# Bit-line precharge through a string: the highest threshold sets the limit

**At "a string charges a capacitance": the premises.** A path of $N$ cells joins a bit line at $V_{\rm BL}$ to a channel region of constant capacitance $C$ and potential $V_{\rm ch}$. Number the nodes from $V_0=V_{\rm ch}$ to $V_N=V_{\rm BL}$, so that cell $i$ lies between nodes $i-1$ and $i$. All cells have gate voltage $V_G$ and gain $\beta$, and each threshold $V_{t,i}$ is independent of the node voltages. The select transistor is an ideal closed switch, the inner nodes store no charge and $C$ does not leak, so one current $I$ passes through every cell. With $[x]_+=\max(x,0)$, take the square law

$$I=\frac{\beta}{2}\Big([V_G-V_{t,i}-V_{i-1}]_+^2-[V_G-V_{t,i}-V_i]_+^2\Big),\qquad C\frac{dV_{\rm ch}}{dt}=I. \tag{1}$$

A conducting cell is saturated when its second bracket vanishes. A cell is off when both vanish.

**At "a programmed cell on the path": the setting.** The gates are at 4 V. Cell 1, next to the capacitance, is programmed to the highest threshold, $V_t$ = 1 V. The other values are assumed parameters of a model string: $N$ = 4, a threshold $V_e$ = −2 V for the other, erased cells, $\beta$ = 1 µA/V², $C$ = 5 fF, $V_{\rm BL}$ = 6 V, an initial channel potential $V_{\rm in}$ = 1.5 V and a pulse length of 50 ns. All numerical results belong to this model.

## The wrong attempt

**At "treat the string as one transistor": this argument is wrong.** Give every cell the average threshold of the path,

$$V_{t,i}\;\to\;\bar V_t=\frac{V_t+(N-1)V_e}{N}, \tag{W1}$$

which is −1.25 V. Add the $N$ cell equations. The terms of the inner nodes cancel in pairs, and the bit-line term vanishes because $V_{\rm BL}\ge V_G-\bar V_t$. With $\bar u=V_G-\bar V_t-V_{\rm ch}$,

$$I=\frac{\beta}{2N}\bar u^2,\qquad \frac{d}{dt}\frac{1}{\bar u}=\frac{\beta}{2NC}. \tag{W2}$$

Integration from $\bar u_0=V_G-\bar V_t-V_{\rm in}$ gives

$$V_{\rm ch}=V_G-\bar V_t-\frac{\bar u_0}{1+\beta\bar u_0t/(2NC)}. \tag{W3}$$

The wrong answer is a precharge of 4.59 V at the end of the pulse, rising toward a ceiling of 5.25 V.

## The symptom

**At the answer: put it back into the programmed cell.** A positive current in (1) requires $V_i>V_{i-1}$ for every cell, so no node lies below $V_{\rm ch}$. Once $V_{\rm ch}$ reaches $V_G-V_t$ = 3 V, both brackets of the programmed cell vanish and the path is off. Yet (W3) crosses this voltage after 7.11 ns, and (W2) then demands 0.633 µA. The attempt sends current through a cell that carries none.

## The faulty line

**At (W1).** In the sum of the true cell equations, inner node $i$ contributes $\beta/2$ times

$$[V_G-V_{t,i+1}-V_i]_+^2-[V_G-V_{t,i}-V_i]_+^2 .$$

This vanishes between cells of equal threshold. It does not vanish where a conducting programmed cell meets an erased one, and (W1) erases that difference. Lines (W2) and (W3) follow correctly, but for a different string. Since the current is common to all cells, spare gate overdrive in an erased cell cannot make up for its absence in the programmed one.

## The mended derivation

**At "the deficit".** Measure the channel potential from the ceiling set by the highest threshold:

$$u=V_G-V_t-V_{\rm ch},\qquad u_0=V_G-V_t-V_{\rm in}>0 .$$

If cell 1 is saturated, its own equation fixes the current, $I=\beta u^2/2$, with the gain of a single cell. Since $du/dt=-dV_{\rm ch}/dt$,

$$\frac{du}{dt}=-\frac{\beta u^2}{2C},\qquad\text{or}\qquad \frac{d}{dt}\frac1u=\frac{\beta}{2C}. \tag{2}$$

The reciprocal deficit grows linearly in time, and therefore

$$\boxed{u(t)=\frac{u_0}{1+\beta u_0t/(2C)}} \tag{3}$$

**At "a sufficiently high bit line".** The saturation of cell 1 remains to be checked. The $N-1$ erased cells share one threshold, so their equations may be added with cancellation. For $V_{\rm BL}\ge V_G-V_e$ the bit-line term vanishes, leaving

$$(N-1)I=\frac{\beta}{2}(V_G-V_e-V_1)^2,\qquad V_1=V_G-V_e-\sqrt{N-1}\,u .$$

Cell 1 is saturated if $V_1\ge V_G-V_t$. Because $u$ falls with time, two conditions suffice for the whole pulse:

$$V_{\rm BL}\ge V_G-V_e,\qquad \sqrt{N-1}\,u_0\le\Delta,\qquad\text{where }\Delta=V_t-V_e. \tag{4}$$

The model meets the first with equality, and the second with 2.60 V against 3 V. There is no other solution: solving (1) node by node from the bit line makes $V_{\rm ch}$ a strictly decreasing function of $I>0$.

**At "as $1/t$".** For $t\gg 2C/(\beta u_0)$, equation (3) tends to $u=2C/(\beta t)$, which no longer contains $u_0$. Here $2C/\beta$ = 10 V·ns. The time needed to reach a deficit $u$ is

$$t=\frac{2C}{\beta}\left(\frac1u-\frac1{u_0}\right). \tag{5}$$

Going from $u$ to $u/2$ takes $2C/(\beta u)$, so each halving lasts twice as long as the one before. Under (1), no finite pulse reaches $V_G-V_t$.

**At "highest threshold on the path": its position.** Move the programmed cell so that $m$ erased cells lie between it and $C$. Let $u_s$ be the deficit at its source, the terminal facing $C$. Then $u_s\le u$, and (4) still keeps the cell saturated, so $I=\beta u_s^2/2$. Adding the equations of the $m$ cells gives

$$(\Delta+u)^2=(\Delta+u_s)^2+m\,u_s^2 .$$

Now $d(1/u)/dt=(\beta/2C)(u_s/u)^2\le\beta/(2C)$, so (3) is a lower bound on the deficit. As $u\to0$, the relation above gives $u_s/u\to1$. The ceiling $V_G-V_t$ and the tail $2C/(\beta t)$ are thus the same for every position.

## The size of the error

**At the final voltage.** With the programmed cell back in position 1, the two calculations compare as follows.

| Time (ns) | Wrong $V_{\rm ch}$ from (W3) (V) | Mended $V_{\rm ch}$ from (3) (V) | Excess (V) |
|---|---|---|---|
| 5 | 2.70 | 2.14 | 0.55 |
| 20 | 3.95 | 2.62 | 1.32 |
| 50 | 4.59 | 2.82 | 1.77 |
| $\to\infty$ | 5.25 | 3.00 | 2.25 |

At the end of the pulse the true deficit is 0.176 V, and the attempt overstates the precharge by 63 %. A longer pulse does not remove the error, which tends to

$$V_t-\bar V_t=\frac{N-1}{N}\,\Delta .$$

The channel potential $V_{\rm ch}$ from (3) and from (W3) is plotted against time on a logarithmic axis, for the model string with $N$ = 4, $V_G$ = 4 V and $V_{\rm in}$ = 1.5 V. The mended curve approaches $V_G-V_t$ = 3 V from below, while the wrong one crosses that ceiling after 7.11 ns and heads for $V_G-\bar V_t$ = 5.25 V. Beyond the end of the pulse the gap keeps widening toward 2.25 V.

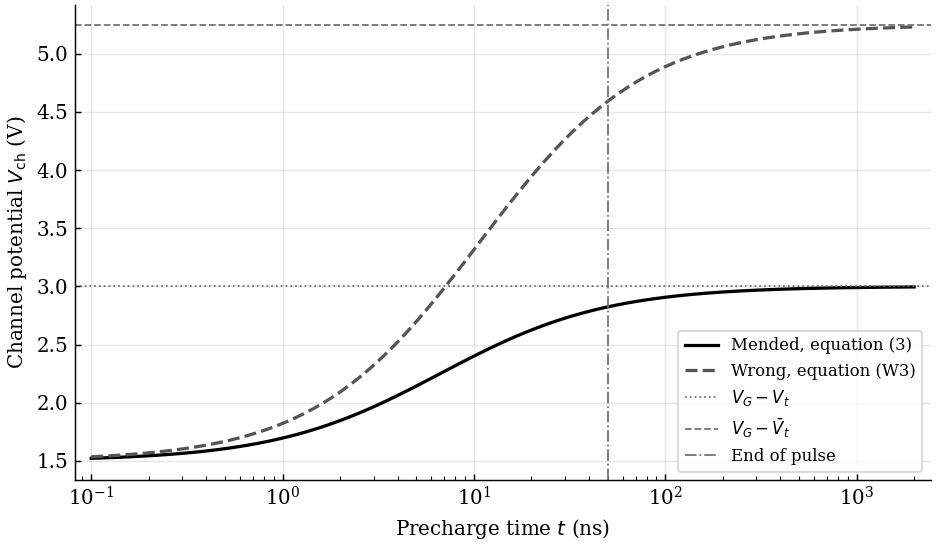

**At the pulse length.** For a target of 2.8 V, equation (5) requires 43.3 ns. Line (W3) promises 5.66 ns, too short by a factor of 7.7.

**At "until subthreshold conduction".** Equation (3) rests on the premise that no current flows below threshold. To lift it, let cell 1 set the current through the model law

$$I=\frac{\beta w^2}{2}\ln^2\!\left(1+e^{u/w}\right),$$

with an assumed $w$ = 0.1 V. This tends to $\beta u^2/2$ for $u\gg w$, so the $1/t$ law belongs to the range $w\ll u\ll u_0$. For $u\ll-w$ it tends to $(\beta w^2/2)e^{2u/w}$. There $d(e^{-2u/w})/dt=\beta w/C$, and $V_{\rm ch}$ climbs beyond $V_G-V_t$ as $(w/2)\ln t$ plus a constant.

Integrating $dt=-C\,du/I$ from $u_0$ with this law gives 42.0 ns to reach the target and 193 ns to reach $u=0$. The second time exceeds the pulse length. With this subthreshold current included, the channel therefore still ends the pulse below 3 V, against the 4.59 V obtained from the average threshold.